\section*{Neutral segregation at a moving oxide interface}

\textbf{Problem.} Silicon uniformly doped to $C_B=10^{17}\ \mathrm{cm^{-3}}$ is oxidised in dry oxygen at $1000\,^\circ\mathrm{C}$ for $t=3600\ \mathrm{s}$, starting without oxide. The hypothetical dopant has the segregation coefficient
\begin{equation}
m=\frac{C_{\mathrm{silicon}}}{C_{\mathrm{oxide}}}=1.5
\end{equation}
at the interface. It does not diffuse in the oxide. Its diffusivity in silicon is assumed constant, $D=1\ \mathrm{nm^2/s}$. The oxide thickness is $X=\sqrt{Bt}$, with assumed $B=3\ \mathrm{nm^2/s}$, and each unit of oxide thickness consumes an assumed $a=0.44$ units of silicon thickness. The silicon is semi-infinite and the problem one-dimensional.

Find the value of $m$ that leaves the doping uniform, the surface concentration $C_s$ in the silicon, and the gradient there at time $t$.

\textbf{Solution.}

\emph{Stop and predict: since $m>1$, will the silicon surface gain dopant?}

Count dopant per unit area. Let $y$ point from the interface into the silicon, and let $v=dX/dt$. In time $dt$ the new oxide takes up $(C_s/m)\,v\,dt$, while the consumed silicon releases $C_s\,a v\,dt$. Diffusion towards the interface, $D\,\partial C/\partial y$, supplies the difference:
\begin{equation}
D\left.\frac{\partial C}{\partial y}\right|_{0}=v\,C_s\left(\frac1m-a\right).
\end{equation}
The flux vanishes at
\begin{equation}
m_0=\frac1a=2.27.
\end{equation}
Here $1<m<m_0$, so the gradient is positive and dopant flows out of the silicon. The oxide is more dilute than the silicon surface, but it is thicker than the silicon it replaces.

\emph{Stop and predict: which extra term appears in the diffusion equation when $y$ moves with the interface?}

The interface advances into the silicon at speed $av$, so
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2}+av\frac{\partial C}{\partial y},\qquad v=\frac12\sqrt{\frac Bt}.
\end{equation}
With $\eta=y/(2\sqrt{Dt})$ and $\beta=\tfrac a2\sqrt{B/D}$ this becomes $C''+2(\eta+\beta)C'=0$, where primes denote $d/d\eta$. The solution that tends to $C_B$ deep in the silicon is
\begin{equation}
C=C_B+(C_s-C_B)\,\frac{\operatorname{erfc}(\eta+\beta)}{\operatorname{erfc}\beta}.
\end{equation}
Inserting its slope at $y=0$ into the flux balance gives a time-independent surface value:
\begin{equation}
C_s=\frac{C_B}{1+G\left(\dfrac{1}{am}-1\right)},\qquad
G=\sqrt\pi\,\beta e^{\beta^2}\operatorname{erfc}\beta .
\end{equation}
Since
\begin{equation}
G=2\beta\int_0^\infty e^{-s^2-2\beta s}\,ds<2\beta\int_0^\infty e^{-2\beta s}\,ds=1,
\end{equation}
$G$ lies between 0 and 1 and the denominator is positive. Uniform doping is therefore depleted for $m<1/a$ and piles up for $m>1/a$.

\emph{Stop and calculate $\beta$, $G$ and $C_s$ before reading on.}

The units of $B$ and $D$ cancel, so $\beta=0.381$ and $G=0.461$. Hence
\begin{equation}
C_s=8.08 \times 10^{16}\ \mathrm{cm^{-3}},\qquad \frac{C_s}{C_B}=0.808.
\end{equation}
At the end of the oxidation $X=104\ \mathrm{nm}$ and $v=X/(2t)=0.0144\ \mathrm{nm/s}$, so
\begin{equation}
\left.\frac{\partial C}{\partial y}\right|_0=\frac{v\,C_s}{D}\left(\frac1m-a\right)=2.64 \times 10^{21}\ \mathrm{cm^{-4}}.
\end{equation}

The rule that uniform doping is depleted for $m<1/a$ and piles up for $m>1/a$ is illustrated by plotting $C_s/C_B$ against $m$, with $a=0.44$, $B=3\ \mathrm{nm^2/s}$ and $D=1\ \mathrm{nm^2/s}$ held fixed. The curve rises through $C_s=C_B$ at $m_0=1/a$, not at $m=1$. Between these two values of $m$ the silicon surface is depleted although the oxide is the more dilute side.

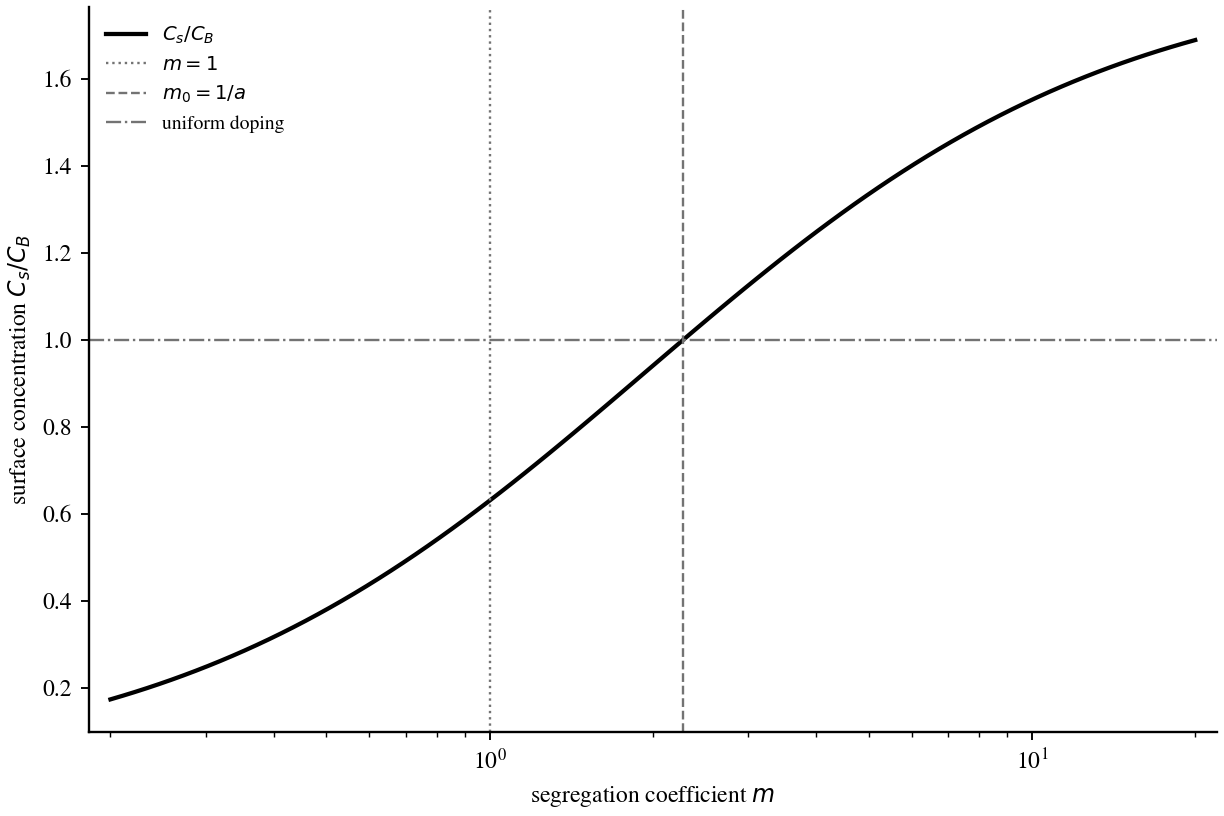

\textbf{Check by counting dopant.} The oxide holds $C_sX/m=5.60 \times 10^{11}\ \mathrm{cm^{-2}}$. The consumed silicon originally held $aXC_B=4.57 \times 10^{11}\ \mathrm{cm^{-2}}$. The difference equals the loss from the remaining silicon,
\begin{equation}
\int_0^\infty(C_B-C)\,dy=1.03 \times 10^{11}\ \mathrm{cm^{-2}}.
\end{equation}